# N polarons in the Pekar–Tomasevich functional: where the energy is extensive and where it collapses

## 1. Premises and what I want to show

I use units $\hbar=m=\omega=1$, with $m$ the band mass and $\omega$ the optical phonon frequency. Energies are then in $\hbar\omega$ and lengths in $\sqrt{\hbar/(m\omega)}$. For a normalised $N$-particle wave function $\psi$ with finite kinetic energy, the functional is

$$
\mathcal E[\psi]=T[\psi]+U\,W[\psi]-\frac{\alpha}{\sqrt2}\,D[\rho],
\tag{1}
$$

$$
T=\frac12\sum_{i=1}^N\int|\nabla_i\psi|^2,\qquad
W=\sum_{i<j}\int\frac{|\psi|^2}{|x_i-x_j|},\qquad
D[\rho]=\iint\frac{\rho(x)\rho(y)}{|x-y|}\,dx\,dy .
$$

Spin sums are included in the integrals over $\psi$, and $\rho$ is the spin-summed density with $\int\rho=N$. The double integral $D$ carries no factor $1/2$. I treat $\alpha>0$ and $U\ge0$ as independent parameters, and $E_N$ is the infimum of $\mathcal E$ over the allowed $\psi$. Fermions have $q$ spin states; bosons are spinless.

The difference that decides everything is

$$
\delta=\sqrt2\,\alpha-U .
$$

Indeed, since $\alpha/\sqrt2=U/2+\delta/2$, I can rewrite (1) as

$$
\mathcal E[\psi]=T+U\Big(W-\tfrac12D\Big)-\tfrac{\delta}{2}D .
\tag{2}
$$

The claims are:

- For $\delta\le0$, fermions obey $E_N\ge-\frac14(CU)^2N/K$ with constants $C$ and $K$ independent of $N$, and $E_N$ also has a negative upper bound linear in $N$.
- For $\delta>0$, trial states reach energies proportional to $-\delta^2N^{7/3}$ for fermions and $-\delta^2N^3$ for bosons. Lower bounds with the same powers of $N$ hold.

## 2. Kinetic energy controls the density

I need a Lieb–Thirring inequality $T\ge K\int\rho^{5/3}$ with an explicit $K$, so I derive one.

Let $\gamma$ be the spin-summed one-particle density matrix, with orthonormal eigenfunctions $u_j$ and eigenvalues $\lambda_j\ge0$. Then $\sum_j\lambda_j=N$ and $\rho=\sum_j\lambda_j|u_j|^2$. Let $\kappa$ be an upper bound on the $\lambda_j$:

- For fermions, the Pauli principle limits each spin-orbital occupation to 1. Summing over spin gives $\kappa=q$.
- For bosons, $\lambda_j\le\sum_i\lambda_i$ gives $\kappa=N$.

With the unitary Fourier transform $\hat u_j$, and with $k^2=\int_0^\infty \mathbf 1(k^2>e)\,de$, I get

$$
2T=\sum_j\lambda_j\int k^2|\hat u_j(k)|^2dk
=\int_0^\infty de\int dx\,\rho_e(x),\qquad
\rho_e(x)=\sum_j\lambda_j|u_j^{>}(x)|^2 .
$$

Here $u_j^{>}$ contains the wave vectors with $k^2>e$, and $u_j^{<}=u_j-u_j^{>}$ contains the rest. The last equality is Plancherel's theorem.

At fixed $x$, the value $u_j^{<}(x)$ is the inner product of $\hat u_j$ with a function of $k$ that has modulus $(2\pi)^{-3/2}$ inside the ball $k^2\le e$ and vanishes outside. The $\hat u_j$ are orthonormal, so Bessel's inequality gives

$$
\sum_j\lambda_j|u_j^{<}(x)|^2\le
\frac{\kappa}{(2\pi)^3}\,\frac{4\pi}{3}e^{3/2}
=\frac{\kappa\,e^{3/2}}{6\pi^2}.
$$

The triangle inequality for the sequences $\sqrt{\lambda_j}\,u_j(x)$ then yields

$$
\sqrt{\rho_e(x)}\ge\left(\sqrt{\rho(x)}-\sqrt{\frac{\kappa e^{3/2}}{6\pi^2}}\right)_+ .
$$

I square this and integrate over $e$. The bracket vanishes beyond $e=(6\pi^2\rho/\kappa)^{2/3}$. Substituting $e=(6\pi^2\rho/\kappa)^{2/3}t$ leaves

$$
\int_0^1(1-t^{3/4})^2dt=1-\frac87+\frac25.
$$

Therefore

$$
T\ge K\int\rho^{5/3},\qquad
K=\frac12\left(1-\frac87+\frac25\right)\left(\frac{6\pi^2}{\kappa}\right)^{2/3}.
\tag{3}
$$

The leading factor $1/2$ in $K$ is the one in $T$. For fermions $K$ does not depend on $N$. For bosons it is proportional to $N^{-2/3}$.

## 3. The stable side: $U\ge\sqrt2\,\alpha$

The Lieb–Oxford inequality holds for every normalised $N$-particle wave function with the density $\rho$, whatever its permutation symmetry:

$$
W-\frac12D[\rho]\ge-C\int\rho^{4/3}.
\tag{4}
$$

I take the constant $C=$ 1.68.

Now $\delta\le0$, so the last term in (2) is non-negative because $D\ge0$. I drop it and use (3) and (4), which is allowed since $U\ge0$:

$$
\mathcal E[\psi]\ge K\int\rho^{5/3}-CU\int\rho^{4/3}.
$$

Write $X=\big(\int\rho^{5/3}\big)^{1/2}$. Splitting $\rho^{4/3}=\rho^{5/6}\rho^{1/2}$, the Cauchy–Schwarz inequality gives

$$
\int\rho^{4/3}\le X\,N^{1/2}.
\tag{5}
$$

What remains is a quadratic in one number $X$. For any $b$,

$$
KX^2-bX=K\Big(X-\frac{b}{2K}\Big)^2-\frac14\frac{b^2}{K}\ge-\frac14\frac{b^2}{K}.
\tag{6}
$$

With $b=CUN^{1/2}$ this is the stability bound:

$$
\boxed{\,E_N\ge-\frac14\frac{(CU)^2}{K}\,N\qquad(U\ge\sqrt2\,\alpha)\,}
\tag{7}
$$

For fermions, the right-hand side is linear in $N$. For bosons, the same formula with $\kappa=N$ gives a lower bound proportional to $-N^{5/3}$, so (7) alone does not establish a linear bound there.

### A linear upper bound as well

To call the fermion energy extensive I also want a negative linear upper bound. I put one particle into each of $N$ congruent cubes of side $L$, with distance at least $d$ between any two cubes. In each cube the orbital is

$$
u(x)=\left(\frac2L\right)^{3/2}\prod_{a=1}^3\sin\frac{\pi x_a}{L},
$$

continued by zero. Its kinetic energy is $3\pi^2/(2L^2)$. I form a determinant with all spins parallel. The supports are disjoint, so the exchange terms vanish.

Let $I$ be the Coulomb double integral of $|u|^2$ with itself, and $I_{ij}$ the one between cubes $i$ and $j$. Each pair enters $D$ twice, so

$$
\mathcal E=N\left(\frac{3\pi^2}{2L^2}-\frac{\alpha}{\sqrt2}I\right)
+(U-\sqrt2\,\alpha)\sum_{i<j}I_{ij}.
$$

Since $I_{ij}\le1/d$, the pair sum tends to zero as $d\to\infty$ at fixed $N$. Two points in a cube are at most $\sqrt3L$ apart, so $I\ge1/(\sqrt3L)$. Hence

$$
E_N\le N\left(\frac{3\pi^2}{2L^2}-\frac{\alpha}{\sqrt6\,L}\right).
$$

The choice $1/L=\alpha/(3\sqrt6\,\pi^2)$ minimises the bracket and gives

$$
E_N\le-\left(\frac{\alpha}{6\pi}\right)^2N .
\tag{8}
$$

Equations (7) and (8) enclose the fermion energy between two negative multiples of $N$ when $U\ge\sqrt2\,\alpha$. That is the sense in which I call it extensive.

## 4. The unstable side: trial states for $U<\sqrt2\,\alpha$

Now $\delta>0$, and instead of separating the particles I put all of them into one cube of side $L$.

**Fermions.** I take a determinant of $N$ different sine orbitals with parallel spins,

$$
u_{\mathbf n}(x)=\left(\frac2L\right)^{3/2}\prod_{a=1}^3\sin\frac{\pi n_ax_a}{L},
\qquad n_a\in\{1,\dots,M\},
$$

where $M$ is the smallest integer with $M^3\ge N$. Then $M<N^{1/3}+1\le2N^{1/3}$. Each orbital has kinetic energy

$$
\frac{\pi^2}{2L^2}(n_1^2+n_2^2+n_3^2)\le\frac{3\pi^2M^2}{2L^2}
\le\frac{6\pi^2N^{2/3}}{L^2}.
$$

So $T\le A/L^2$ with $A=6\pi^2N^{5/3}$. For the determinant,

$$
W=\frac12D[\rho]-\frac12\iint\frac{|\gamma(x,y)|^2}{|x-y|}\,dx\,dy\le\frac12D[\rho].
$$

**Bosons.** All particles occupy the orbital with $\mathbf n=(1,1,1)$. Then $T=A/L^2$ with $A=3\pi^2N/2$, and

$$
W=\frac12\Big(1-\frac1N\Big)D[\rho]\le\frac12D[\rho].
$$

In both cases the middle term of (2) is at most zero. The diameter of the cube gives $D\ge N^2/(\sqrt3L)$, hence

$$
E_N\le\frac{A}{L^2}-\frac{\delta N^2}{2\sqrt3\,L}.
$$

I choose $1/L=\delta N^2/(4\sqrt3A)$, where the right-hand side is smallest. It then equals $-\big(\delta N^2/(4\sqrt3)\big)^2/A$, and inserting the two values of $A$ gives

$$
\boxed{\,E_N\le-\frac18\left(\frac{\delta}{6\pi}\right)^2N^{7/3}\ \text{(fermions)},\qquad
E_N\le-\frac12\left(\frac{\delta}{6\pi}\right)^2N^{3}\ \text{(bosons)}\,}
\tag{9}
$$

The energy per particle therefore goes to $-\infty$ with growing $N$ for every fixed $\delta>0$.

## 5. The collapse cannot be faster

I still have to rule out a higher power of $N$. For this I bound $D$ by the same number $X$ as before.

At any point $x$, I split the potential at distance $r$. Hölder's inequality with exponents $5/3$ and $5/2$ handles the near part:

$$
\int\frac{\rho(y)}{|x-y|}dy\le
\left(\int\rho^{5/3}\right)^{3/5}\left(\int_{|z|<r}|z|^{-5/2}dz\right)^{2/5}+\frac Nr
= a\,r^{1/5}+\frac Nr,
$$

$$
a=(8\pi)^{2/5}X^{6/5}.
$$

Here I used $\int_{|z|<r}|z|^{-5/2}dz=8\pi r^{1/2}$. The minimum over $r$ lies at $r=(5N/a)^{5/6}$. There $ar^{1/5}=5N/r$, so the sum is $6N/r$:

$$
\int\frac{\rho(y)}{|x-y|}dy\le c\,N^{1/6}X,\qquad
c=\frac{6\,(8\pi)^{1/3}}{5^{5/6}}.
$$

Multiplying by $\rho(x)$ and integrating gives

$$
D[\rho]\le c\,N^{7/6}X .
\tag{10}
$$

I insert (3), (4), (5) and (10) into (2) and use (6) once more:

$$
E_N\ge-\frac14\frac1K\left(CU\,N^{1/2}+\frac{\delta c}{2}N^{7/6}\right)^2
\qquad(0\le U<\sqrt2\,\alpha).
\tag{11}
$$

Because $N^{1/2}\le N^{7/6}$, the right-hand side is at least $-\frac14(CU+\delta c/2)^2N^{7/3}/K$. For fermions this is a constant times $-N^{7/3}$. For bosons $1/K$ contributes another $N^{2/3}$, which makes it a constant times $-N^3$. The powers in (9) are thus the true powers of the infimum at fixed $U$ and $\alpha$.

Two rising lines enclose $-E_N/N$ without repulsion, and two level lines enclose it at the threshold $U=\sqrt2\,\alpha$; all four are drawn against $N$ for fermions with $q=1$, in units of $\alpha^2\hbar\omega$. The rising pair grows as $N^{4/3}$, and its lower line crosses the upper level line near $N=$ 180. Beyond that crossing, the sine-orbital bound (9) alone places the energy at $U=0$ below anything that (7) allows at the threshold.

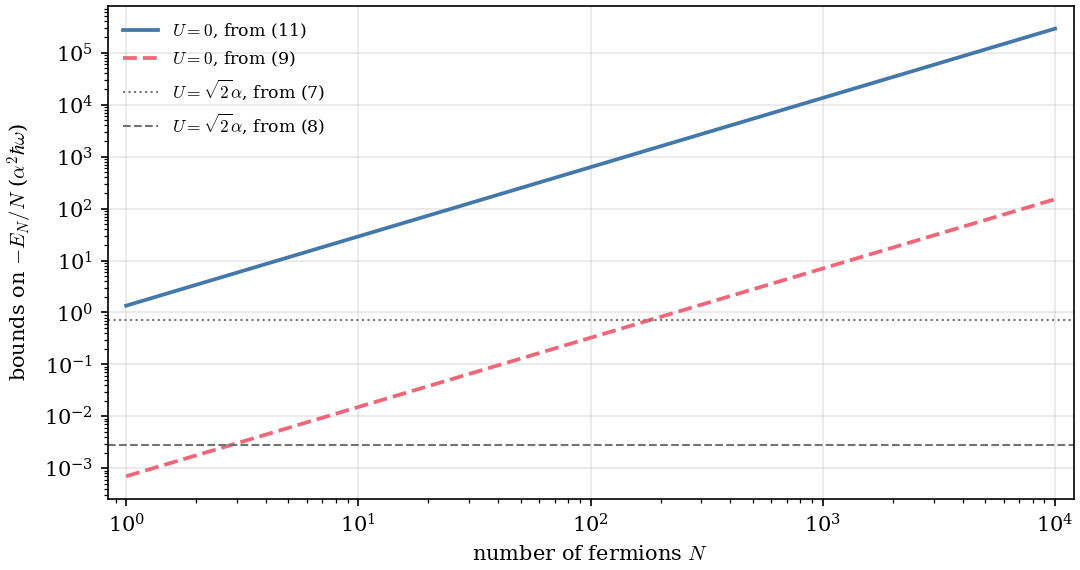

## 6. Illustration: fermions without repulsion

I take the formal model $U=$ 0 with $N=$ 10 fermions in a single spin state, so $q=1$. Then $\delta=\sqrt2\,\alpha>0$, and the premise of (7) fails. Putting $U=0$ into (7) anyway would give $E_N\ge0$, which the following trial state contradicts.

**Trial state.** Instead of sine orbitals I use harmonic-oscillator orbitals of length $\ell$, whose ground state is proportional to $e^{-r^2/(2\ell^2)}$. Shell $n$ contains $g_n=(n+1)(n+2)/2$ orbitals, and the three lowest shells together contain $N$. An orbital in shell $n$ has kinetic energy $(n+3/2)/(2\ell^2)$, so

$$
T=\frac{t}{\ell^2},\qquad
t=\frac12\sum_{n=0}^{2}g_n\left(n+\frac32\right),
$$

and $t=$ 15. With $\ell=1$, summing the squared orbitals gives the spherical density

$$
\rho(r)=\pi^{-3/2}\left(\frac52+2r^4\right)e^{-r^2},
$$

whose Fourier integral is

$$
F(k)=\int\rho\,e^{ik\cdot x}dx=\left(N-\frac52k^2+\frac18k^4\right)e^{-k^2/4}.
$$

The Coulomb kernel has the Fourier transform $4\pi/k^2$, so at $\ell=1$

$$
D=J=\frac2\pi\int_0^\infty F(k)^2\,dk,
$$

which evaluates to $J=$ 54.7. At general $\ell$ the integral scales as $D=J/\ell$. Hence

$$
\mathcal E=\frac{t}{\ell^2}-\frac{\alpha J}{\sqrt2\,\ell},
\qquad
\ell_{\min}=\frac{2\sqrt2\,t}{\alpha J},
\qquad
E_N\le-\frac{J^2}{8t}\,\alpha^2 .
$$

The optimal length is 0.776 in units of $\alpha^{-1}\sqrt{\hbar/(m\omega)}$.

**Lower bound.** With $\kappa=1$, equation (3) gives $K=$ 1.95, and section 5 gives $c=$ 4.60. Equation (11) at $U=0$ reduces to

$$
E_N\ge-\frac18\frac{c^2}{K}N^{7/3}\alpha^2 .
$$

For one particle this reads $E_1\ge-\frac18c^2\alpha^2/K$.

I collect the values, rounded, in units of $\alpha^2\hbar\omega$:

| Quantity | Value |
|---|---|
| Trial energy, upper bound on $E_N$ without repulsion | −24.9 |
| Lower bound on $E_N$ without repulsion | −291 |
| Lower bound on $N E_1$ without repulsion | −13.5 |
| Stability bound on $E_N$ at the threshold | −7.22 |

The trial energy lies below the lower bound on $N E_1$. So at $U=0$ the $N$ fermions have a lower infimum together than $N$ isolated polarons have in total, by at least 11.4 $\alpha^2\hbar\omega$. The trial energy also lies below the stability bound (7) at the threshold $U=\sqrt2\,\alpha$: removing the repulsion takes this model to an energy that (7) forbids there.